Appendix A. The Levy–Nagy constrained search for an individual excited state

A.1 Premises and conventions

Consider N electrons with the nonrelativistic Hamiltonian

H[v] = T + W + Σᵢ v(rᵢ),   (A1)

where T is the kinetic energy, W the electron–electron repulsion and v a real, local, spin-independent potential. Hartree atomic units are used in continuous space. On a lattice, T is the hopping operator, the density is the list of site occupations, and an integral over r stands for a sum over sites.

H[v] commutes with the total spin, so we work in the space ℋ of antisymmetric functions with one fixed total spin and spin projection. Trial functions are normalised members of ℋ with finite kinetic energy. The notation Ψ → n means that Ψ has the density n, with ∫ n = N. The potential is a one-body multiplicative operator, so that for Ψ → n

⟨Ψ|H[v]|Ψ⟩ = ∫ v n + ⟨Ψ|T + W|Ψ⟩.   (A2)

The eigenstates of H[v] in ℋ are numbered Ψ₀, Ψ₁, … in order of increasing energy, with energies Eⱼ and densities nⱼ. The term ground state refers to the lowest state in ℋ. The target state Ψₖ has k states below it. Two premises are made at the outset.

(P1) The states Ψ₀, …, Ψₖ are bound, Eₖ is nondegenerate, and the rest of the spectrum in ℋ lies at or above Eₖ + γ, with γ > 0.

(P2) Within the class of potentials considered, the ground state is nondegenerate, and two potentials with the same ground state differ by a constant.

A.2 Definition of the bifunctional

The first step is to show that n₀ identifies the states below Ψₖ. Suppose that v and v′ differ by more than a constant and have the same ground density n₀. By (P2) their ground states are distinct. Using each as a trial function for the other Hamiltonian, the Rayleigh–Ritz principle and (A2) give

E₀ < E₀′ + ∫ (v − v′) n₀,   E₀′ < E₀ + ∫ (v′ − v) n₀.

The sum of these inequalities is a contradiction. Hence n₀ determines v up to a constant, which is the Hohenberg–Kohn theorem. A constant added to v changes no eigenstate, so the projector

Pₖ[n₀] = |Ψ₀⟩⟨Ψ₀| + … + |Ψₖ₋₁⟩⟨Ψₖ₋₁|   (A3)

is a functional of n₀. Degeneracies among the lower states leave it unambiguous, because by (P1) none of them is degenerate with Ψₖ.

The bifunctional is defined by

Fₖ[n, n₀] = inf ⟨Ψ|T + W|Ψ⟩ over all Ψ → n with Pₖ[n₀]Ψ = 0,   (A4)

and is set to +∞ when no function meets both constraints. Its first argument is a trial density. Its second argument specifies the k states to which the trial functions must be orthogonal. For k = 0 the projector vanishes, and (A4) becomes the ground-state constrained-search functional F₀[n]. For k > 0 the search runs over a subset of the functions admitted in F₀, so Fₖ[n, n₀] ≥ F₀[n].

A.3 The minimum principle

Let n₀ be the ground density of the potential v that appears in the energy. The proof has three steps.

Lower bound. Let Ψ satisfy Pₖ[n₀]Ψ = 0, and put α = ⟨Ψₖ|Ψ⟩. The remainder Ψ − αΨₖ has squared norm 1 − |α|² and is orthogonal to Ψ₀, …, Ψₖ. By (P1) it lies in the part of the spectrum at or above Eₖ + γ, and H[v] does not couple it to Ψₖ. Therefore

⟨Ψ|H[v]|Ψ⟩ ≥ Eₖ + γ(1 − |α|²) ≥ Eₖ.   (A5)

Now restrict Ψ to a given density n. The term ∫ v n in (A2) is the same for all such functions, so taking the infimum of (A5) gives

∫ v n + Fₖ[n, n₀] ≥ Eₖ.   (A6)

Attainment. The eigenstate Ψₖ has the density nₖ and is orthogonal to the lower states. It is therefore admitted in the search for Fₖ[nₖ, n₀], which gives

∫ v nₖ + Fₖ[nₖ, n₀] ≤ ⟨Ψₖ|H[v]|Ψₖ⟩ = Eₖ.

Together with (A6) this is an equality. At n = nₖ the infimum in (A4) is thus a minimum, reached by Ψₖ.

Uniqueness. Suppose that a density n gives equality in (A6). Then there is a sequence of admitted functions Ψ → n whose energies tend to Eₖ. By (A5), |α| tends to 1, so with a suitable choice of phases the sequence converges in norm to Ψₖ. The Cauchy–Schwarz inequality gives ∫ |n − nₖ| ≤ 2N‖Ψ − Ψₖ‖. The right side tends to zero while the left side is fixed, so n = nₖ.

Under (P1) and (P2) we have obtained the Levy–Nagy principle,

Eₖ = minₙ ( ∫ v n + Fₖ[n, n₀] ),   (A7)

with nₖ as the unique minimiser.

The role of the second argument follows from replacing n₀ by the ground density n₀′ of another potential that satisfies (P1) and (P2), while v is kept. The span of Ψ₀, …, Ψₖ has dimension k + 1, so it contains a normalised function that meets the k linear conditions Pₖ[n₀′]Ψ = 0. Its energy is a weighted mean of E₀, …, Eₖ and cannot exceed Eₖ. Using its density as the trial density shows that

infₙ ( ∫ v n + Fₖ[n, n₀′] ) ≤ Eₖ.   (A8)

The ground density that belongs to v therefore maximises the result of the search, and a mismatched second argument gives a lower bound on Eₖ.

A.4 The Euler equation

(P3) At n = nₖ, the bifunctional Fₖ[n, n₀] is differentiable in its first argument along all variations δn with ∫ δn = 0.

The potential is fixed during the minimisation (A7). Its ground density and the projector (A3) are therefore fixed as well, and the variation acts on the first argument alone. At the minimum the first-order change vanishes:

∫ ( v + δFₖ[n, n₀]/δn ) δn = 0.

A function whose integral against every such δn is zero is a constant. Calling this constant μ, we find

v(r) + δFₖ[n, n₀]/δn(r) = μ   at n = nₖ, with n₀ fixed.   (A9)

A.5 The Kohn–Sham equations

(P4) There is a local potential w for which the noninteracting Hamiltonian Hₛ = T + Σᵢ w(rᵢ) has an eigenstate Φₘ in ℋ with the density nₖ. The index m need not equal k. If several pairs (w, m) exist, we select the one whose ground density n₀ˢ minimises ∫ (n₀ˢ − n₀)². The selected pair is assumed to be unique up to a constant in w, and to satisfy (P1)–(P3) with W = 0 and with m in place of k.

The density n₀ determines v up to a constant, v determines nₖ, and the selection rule then determines m and n₀ˢ. Holding n₀ fixed thus holds m and n₀ˢ fixed. Define

Tₘ[n, n₀ˢ] = inf ⟨Φ|T|Φ⟩,   (A10)

where the search runs over all Φ → n that are orthogonal to the m lower eigenstates of Hₛ. This is (A4) with W = 0. The arguments of Sections A.3 and A.4 made no use of the form of W, so they apply to Hₛ and give

w(r) + δTₘ[n, n₀ˢ]/δn(r) = μₛ   at n = nₖ, with n₀ˢ fixed,   (A11)

where μₛ is another constant. Where both terms are finite, define the Hartree–exchange–correlation energy of state k as

E_Hxc[n, n₀] = Fₖ[n, n₀] − Tₘ[n, n₀ˢ].   (A12)

Equations (A9) and (A11) hold at the same density. Subtracting them gives

w(r) = v(r) + δE_Hxc[n, n₀]/δn(r) + C   at n = nₖ, with n₀ fixed,   (A13)

with C = μₛ − μ. The orbitals of Hₛ obey

( −½∇² + w ) φᵢ = εᵢ φᵢ,   (A14)

with the hopping matrix in place of −½∇² on a lattice. The spin-summed occupation number of each orbital commutes with Hₛ and with the total spin. Since Φₘ is nondegenerate in ℋ, it has definite occupations fᵢ, each equal to 0, 1 or 2. An operator that moves an electron between two different orbitals changes these occupations and so has zero expectation value in Φₘ. It follows that

nₖ = Σᵢ fᵢ |φᵢ|².   (A15)

The energy of Φₘ is Σᵢ fᵢεᵢ, and (A7) applied to Hₛ equates it to ∫ w nₖ + Tₘ[nₖ, n₀ˢ]. Solving for Tₘ and inserting the result in (A12) and (A7) gives

Eₖ = Σᵢ fᵢεᵢ + E_Hxc[nₖ, n₀] − ∫ (w − v) nₖ.   (A16)

A constant added to w cancels between the first and last terms, because Σᵢ fᵢ = N.

A.6 The highest occupied level

The individual levels εᵢ depend on C. In continuous three-dimensional space, with Coulomb repulsion W, the highest occupied one can be related to total energies through the decay of the density. Write Eₖ(N) for Eₖ, and let Θ₀ be a bound lowest state of N − 1 electrons in the same potential v, of any spin, with energy E₀(N − 1). Define the Dyson amplitude

g(1) = √N ∫ Θ₀*(2, …, N) Ψₖ(1, 2, …, N) d2 … dN,

where each numeral stands for the position and spin of one electron, and r is the position of electron 1. By the Cauchy–Schwarz inequality, g is square integrable. Split the Hamiltonian as

H = −½∇² + v(r) + H(N − 1) + Σᵢ 1/|r − rᵢ|,

where H(N − 1) acts on electrons 2 to N and the sum runs over them. Multiply HΨₖ = Eₖ(N)Ψₖ by √N Θ₀* and integrate over those electrons. Since H(N − 1) is Hermitian, it can act on Θ₀, and the result is

−½∇²g + v g + J = [Eₖ(N) − E₀(N − 1)] g,   (A17)

with J(1) = √N ∫ Θ₀* Σᵢ |r − rᵢ|⁻¹ Ψₖ d2 … dN.

Let ρ = |r|, and let n̄ₖ(ρ) be the spherical average of nₖ. Two further premises are needed.

(P5) The potential v tends to zero at large ρ, and w tends to a constant, which is made zero by the choice of C. Moreover Eₖ(N) < E₀(N − 1), and all occupied levels εᵢ are negative.

(P6) One spin component of g has a partial wave, with angular momentum l and radial factor u(ρ)/ρ, that has two properties as ρ → ∞. First, it carries the exponential decay of the density, in the sense that ρ⁻¹ ln(n̄ₖ/|u|²) → 0. Second, the same partial wave of v g + J, divided by u/ρ, tends to zero. Each occupied orbital has a partial wave with the corresponding properties, with |φᵢ|² in place of nₖ and wφᵢ in place of v g + J.

The first property excludes states for which g vanishes by symmetry. Project (A17) on the partial wave named in (P6). The potential terms and the centrifugal term l(l + 1)/ρ² contribute a coefficient q(ρ) that tends to zero, so

u″ = [κ² + q(ρ)] u,   κ² = 2[E₀(N − 1) − Eₖ(N)] > 0.

By the Poincaré–Perron theorem, for an equation of this form with continuous q → 0, every nonzero solution has ρ⁻¹ ln|u| → +κ or −κ. Square integrability selects −κ, and the first property in (P6) then gives

lim ρ⁻¹ ln n̄ₖ = −2κ.   (A18)

The same reasoning applied to (A14) shows that the spherical average of |φᵢ|² decays with the exponent 2√(−2εᵢ). The density (A15) is a finite sum of nonnegative terms, so its decay is set by the smallest exponent. This belongs to the highest occupied level ε_H:

lim ρ⁻¹ ln n̄ₖ = −2√(−2ε_H).   (A19)

The two limits describe the same density, so −2ε_H = κ². Under (P1)–(P6),

ε_H = Eₖ(N) − E₀(N − 1).   (A20)

A finite lattice has no limit ρ → ∞. There, a constant added to w shifts all levels equally and changes no density, so one value of C satisfies (A20). On a lattice we adopt (A20) as the convention that fixes C.

A.7 The second singlet of the Hubbard dimer

Take two electrons on two sites with orbitals χ₁ and χ₂, hopping matrix element −t with t > 0, on-site repulsion U > 0, and site potentials v₁ = −Δ/2 and v₂ = Δ/2 with Δ > 0. Write the site occupations as 1 + x and 1 − x. The single number x then represents the density, and ∫ v n = −Δx.

The singlet space has the spatial basis χ₁χ₁, (χ₁χ₂ + χ₂χ₁)/√2, χ₂χ₂. In this basis H = K − ΔX, where X = diag(1, 0, −1) has the expectation value x and K = T + W is the matrix

(  U   −τ    0 )
( −τ    0   −τ )
(  0   −τ    U )

with τ = √2 t. Expanding the determinant gives the characteristic polynomial

p(E) = det(E − H) = E[(E − U)² − Δ²] − 4t²(E − U).   (A21)

Since p(0) = 4t²U > 0 and p(U) = −UΔ² < 0, the roots satisfy E₀ < 0 < E₁ < U < E₂. The second singlet is the state k = 1, and it satisfies (P1). The Hellmann–Feynman theorem and implicit differentiation of p(Eⱼ) = 0 give

xⱼ = −dEⱼ/dΔ = −2ΔEⱼ/p′(Eⱼ).   (A22)

The slope p′ is positive at E₀ and negative at E₁, so x₀ and x₁ are both positive.

The first and third rows of the eigenvalue equation give the normalised ground state Ψ₀ = (a, b, c), with b > 0 and

a = τb/(U − Δ − E₀),   c = τb/(U + Δ − E₀),   x₀ = a² − c².   (A23)

For any real Δ, the energy E₀ lies below each diagonal element of H, so this state is unique and has three positive components. If two values of Δ shared it, subtraction of their eigenvalue equations would make it an eigenvector of X, which a vector with three nonzero components cannot be. Hence (P2) holds, and a, b and c are functions of x₀.

With d² = a² + c² and d > 0, an orthonormal basis of the plane orthogonal to Ψ₀ is

e₁ = (c, 0, −a)/d,   e₂ = (ab, −d², bc)/d.

Multiplying out gives the matrix elements in this basis:

X₁₁ = −x₀/d²,   X₂₂ = b²x₀/d²,   X₁₂ = 2abc/d²,

K₁₁ = U,   K₂₂ = Ub² + 2τb(a + c),   K₁₂ = τ(c − a).

Expand both 2 × 2 matrices in the unit matrix and the Pauli matrices σ_z and σ_x. The coefficients of the unit matrix are x̄ = (X₁₁ + X₂₂)/2 = −x₀/2 and K̄ = (K₁₁ + K₂₂)/2. The (z, x) coefficients form the vectors

ξ = ( (X₁₁ − X₂₂)/2, X₁₂ ),   η = ( (K₁₁ − K₂₂)/2, K₁₂ ).

A normalised complex combination of e₁ and e₂ is described by its Bloch vector β = ⟨σ⟩, which ranges over the unit sphere. In such a state

⟨X⟩ = x̄ + ξ·β,   ⟨K⟩ = K̄ + η·β.

Put R = |ξ|, which is positive because X₁₂ > 0. The component of η along ξ is η∥ = η·ξ/R, and its perpendicular part has length η⊥ = |η × ξ|/R. The constraint ⟨X⟩ = x fixes the component of β along ξ at y = (x − x̄)/R. The rest of β has length √(1 − y²), and ⟨K⟩ is least when it points opposite to the perpendicular part of η. Therefore

F₁(x, x₀) = K̄ + η∥ y − η⊥ √(1 − y²)   for |y| ≤ 1,   (A24)

and F₁ = +∞ for |y| > 1. All coefficients in (A24) are built from t, U and the ground state, without use of Ψ₁.

At fixed x₀ these coefficients are constants. For η⊥ > 0 and |y| < 1, the Euler equation (A9) reads

∂F₁/∂x = [ η∥ + η⊥ y/√(1 − y²) ]/R = Δ.   (A25)

With λ = η∥ − ΔR and G = √(λ² + η⊥²), its solution is y = −λ/G. This point lies inside the interval, so (P3) holds, and it is the minimum because (A24) is convex in y. Substitution gives

x₁ = x̄ − Rλ/G,   E₁ = K̄ − Δx̄ − G.   (A26)

For the Kohn–Sham system take the site potentials w₁ = w̄ − Δₛ/2 and w₂ = w̄ + Δₛ/2, and put Ω = √(Δₛ² + 4t²). Equations (A21) and (A22) with U = 0 give the singlet energies 2w̄ − Ω, 2w̄ and 2w̄ + Ω, with densities Δₛ/Ω, 0 and −Δₛ/Ω. Since x₁ > 0, no real potential reproduces x₁ with m = 1. The choice m = 0 reproduces it with the ground density x₁, and the choice m = 2 does so with the ground density −x₁. Because x₀ > 0, the first is closer to x₀, and (P4) selects m = 0.

Setting x = Δₛ/Ω and subtracting the potential energy 2w̄ − Δₛx from the ground energy gives T₀(x) = −4t²/Ω = −2t√(1 − x²), which is differentiable for |x| < 1. Equations (A12) and (A13) become

E_Hxc(x, x₀) = F₁(x, x₀) + 2t√(1 − x²),

Δₛ = Δ − ∂E_Hxc/∂x = 2t x₁/√(1 − x₁²),   (A27)

with the derivative taken at x = x₁ and fixed x₀. The doubly occupied orbital has ε_H = w̄ − Ω/2, and the one-electron dimer has the ground energy E₀(1) = −√(t² + Δ²/4). The convention (A20) therefore requires

w̄ = E₁ − E₀(1) + Ω/2.   (A28)

A.8 Numerical illustration

Assume the model parameters U = 3 t and Δ = 1.5 t, and express all energies in units of t. The lowest root of (A21) is E₀ = -1.1194. Equation (A23) gives (a, b, c) = (0.4638, 0.8591, 0.2162) and x₀ = 0.1684. The coefficients of the bifunctional are

x̄ = -0.0842,   R = 0.8632,   K̄ = 3.4334,   η∥ = 0.0136,   η⊥ = 0.5570.

Thus η⊥ > 0, and F₁ is finite for x between -0.9474 and 0.7790. At fixed x₀, equation (A24) gives the following values.

x   |   F₁(x, x₀)   |   −Δx + F₁(x, x₀)
-0.5000   |   2.9387   |   3.6887
0   |   2.8804   |   2.8804
0.5000   |   3.0325   |   2.2825
0.7075   |   3.2238   |   2.1626
0.7500   |   3.3033   |   2.1783

The fourth row is the minimum (A26), with x₁ = 0.7075 and E₁ = 2.1626. The other rows lie above it, as (A6) requires. The middle root of (A21) is 2.1626, and its density from (A22) is 0.7075, in agreement with the constrained search. The slope (A25) at that density is 1.5000, equal to Δ.

If the second argument is replaced by the ground density x₀′ = 0 of the symmetric dimer while Δ is kept in the energy, the minimum becomes 2.0682. This lies below E₁, in accordance with (A8).

How does the second argument decide whether the search stops at E₁? The plot shows −Δx + F₁ against the trial density x for U = 3 t and Δ = 1.5 t, up to the edge of the interval in which F₁(x, x₀) is finite. With the true ground density x₀ = 0.1684 the curve touches E₁ at x₁ = 0.7075 and lies above it elsewhere, whereas with x₀′ = 0 it crosses E₁ and falls towards a lower minimum beyond the range shown.

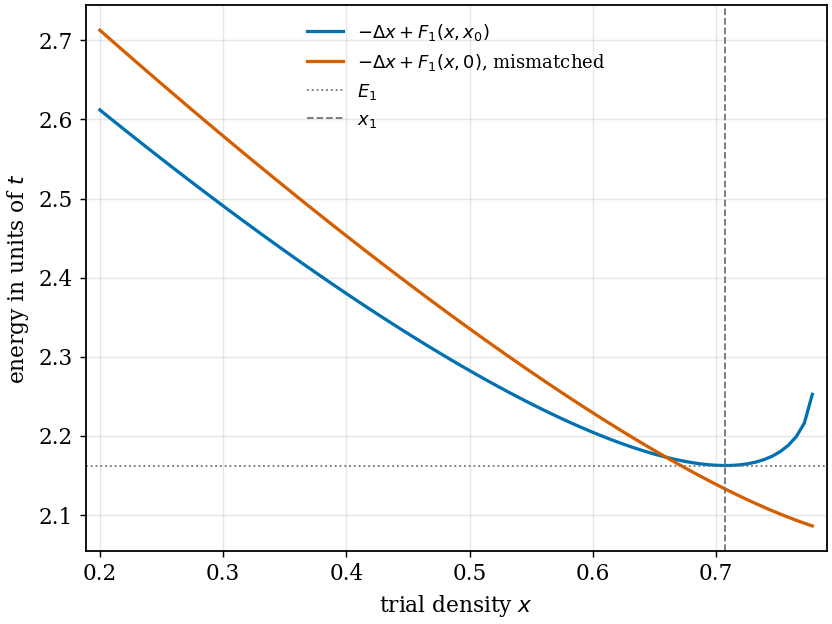

At x₁ the noninteracting kinetic energy is T₀ = -1.4135, so that E_Hxc = 4.6373. The derivative at fixed x₀ is ∂E_Hxc/∂x = -0.5020, and (A27) gives Δₛ = 2.0020. With E₀(1) = -1.2500, equation (A28) fixes w̄ = 4.8275, which places the occupied level at ε_H = E₁ − E₀(1) = 3.4126. Finally, the Kohn–Sham energy expression (A16) returns the energy of the second singlet:

2ε_H + E_Hxc − [2w̄ − (Δₛ − Δ)x₁] = 2.1626.